\paragraph{Premises, shared by the wrong attempt and its repair.}
A classical fluid at inverse temperature $\beta$ has a pair potential $\phi$ for which any $N$ particles have potential energy at least $-NB$, with $B\ge0$, and $C=\int|e^{-\beta\phi}-1|\,d^3r$ is finite and nonzero. Put $u=e^{2\beta B}$. In infinite volume, pressure and density depend on the activity $z$ through $\beta P=\sum_{n\ge1}b_nz^n$, with $b_1=1$, and $\rho=z\,d(\beta P)/dz$. Penrose's bound is
\begin{equation}\label{eq:penrose}
|b_n|\le\frac{n^{n-2}}{n!}\,u^{n-2}C^{n-1},\qquad n\ge2 .
\end{equation}
We seek the radius of convergence $R$ of $\beta P=\sum_{n\ge1}c_n\rho^n$, using the tree series, of radius $1/e$:
\begin{equation}\label{eq:tree}
\sum_{n\ge1}\frac{n^{n-1}}{n!}\,x^n=w,\qquad x=we^{-w},\quad 0\le w\le1 .
\end{equation}

\paragraph{The wrong attempt.}
By (\ref{eq:penrose}) and (\ref{eq:tree}), the activity series converge for $|z|<1/(euC)$. Since $\rho=z+O(z^2)$, replace $z$ by $\rho$:
\begin{equation}\label{eq:wrong}
R\ge\frac{1}{euC}\qquad\mbox{(wrong inference).}
\end{equation}
Hard spheres of diameter $\sigma$ have $u=1$, $C=4\pi\sigma^3/3$ and packing fraction $\eta=\pi\rho\sigma^3/6=C\rho/8$, so the attempt claims convergence for $\eta<0.0460$.

\paragraph{The symptom.}
The attempt used (\ref{eq:penrose}) alone, so it must cover any coefficients obeying that bound, whether or not they describe a fluid. Take a test series with $u=1$ and every $b_n$, $n\ge2$, negative and saturating the bound. With $Cz=we^{-w}$,
\begin{equation}
C\rho=g(w)\equiv w(2e^{-w}-1),\qquad
\frac{d(\beta P)}{d\rho}=\frac{(1-w)\,g(w)}{w\,g'(w)} .
\end{equation}
The function $g$ rises to its maximum $g_*\approx0.14477$ at $w_*\approx0.31492$, the root of $2(1-w)e^{-w}=1$. There the slope of the pressure diverges, although $g_*<1/e$. A power series has finite slope inside its disc, so here $R\le g_*/C$, contradicting (\ref{eq:wrong}).

\paragraph{The faulty line.}
It is ``replace $z$ by $\rho$''. The density series requires the inverse function $z(\rho)$, which is singular where $d\rho/dz=0$. For the test series this happens at $Cz=0.230$, inside the activity disc.

The plot below shows $C\rho$ for the test series ($u=1$) against $Cz$ up to the edge $1/e$ of that disc, together with the replacement $\rho=z$. The two agree only at small activity. While the straight line climbs to the claimed radius $1/e$, the density turns over at $C\rho=g_*\approx0.145$, so the branch of $z(\rho)$ that starts at the origin ends there.

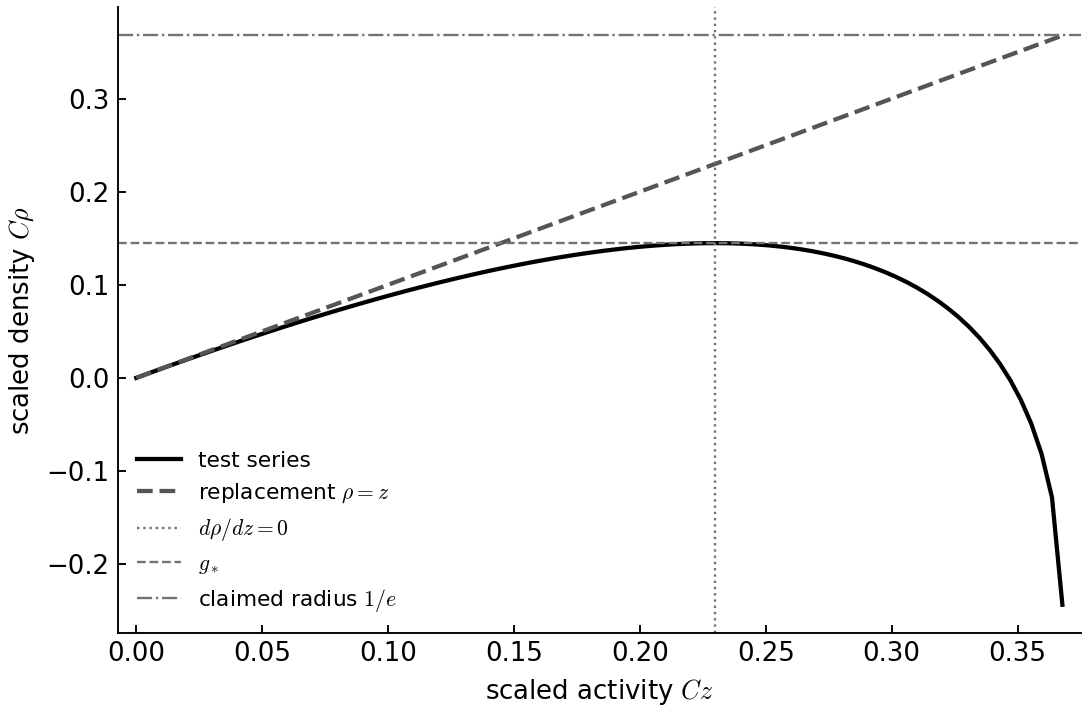

\paragraph{The mended derivation.}
Integrate Cauchy's formula for $c_n$ by parts and use $d(\beta P)=\rho\,dz/z$. On a small counterclockwise circle about $z=0$,
\begin{equation}
c_n=\frac{1}{2\pi i}\oint\frac{\beta P\,d\rho}{\rho^{n+1}}
=\frac{1}{2\pi i\,n}\oint\frac{dz}{z\,\rho(z)^{n-1}} .
\end{equation}
We therefore need a lower bound on $|\rho|$. On the circle $uC|z|=we^{-w}$, $0<w<1$, the triangle inequality with (\ref{eq:penrose}) and (\ref{eq:tree}) gives
\begin{equation}
|\rho|\ge|z|-\frac{w-we^{-w}}{u^2C}
=\frac{w\,[(1+u)e^{-w}-1]}{u^2C}\equiv m(w).
\end{equation}
The bracket decreases with $w$. Thus, if $m(w)>0$, $\rho$ has no zero within this circle except $z=0$, and the contour can be expanded to it. Then $|c_n|\le m^{1-n}/n$, so $R\ge m(w)$.

Choose $w=sw_*$ with $s=2u/(1+u)$; since $1\le s<2$, $w<1$. Concavity gives $1-e^{-sw_*}\le s(1-e^{-w_*})$, whence
\begin{equation}
m(sw_*)=\frac{2w_*}{(1+u)C}\left[1-\frac{2(1-e^{-sw_*})}{s}\right]
\ge\frac{2g_*}{(1+u)C}>0 .
\end{equation}
This yields the Lebowitz--Penrose bound
\begin{equation}
R\ge\frac{2g_*}{C\,(1+e^{2\beta B})},\qquad 2g_*\approx0.28953.
\end{equation}
For $\phi\ge0$ we may take $B=0$, so $R\ge g_*/C$. The test series attains equality: at $u=1$, (\ref{eq:penrose}) alone permits no larger constant.

\paragraph{The size of the error.}
For hard spheres, convergence is proved for $\eta<g_*/8\approx0.0181$. The slip overstates this range by the factor $1/(eg_*)=2.54$. Of the interval up to the given freezing value $\eta=0.494$, the proof covers 3.7\%, against the claimed 9.3\%. Being a lower bound on $R$, the result leaves convergence between $\eta=0.0181$ and $0.0460$ undecided and does not locate freezing.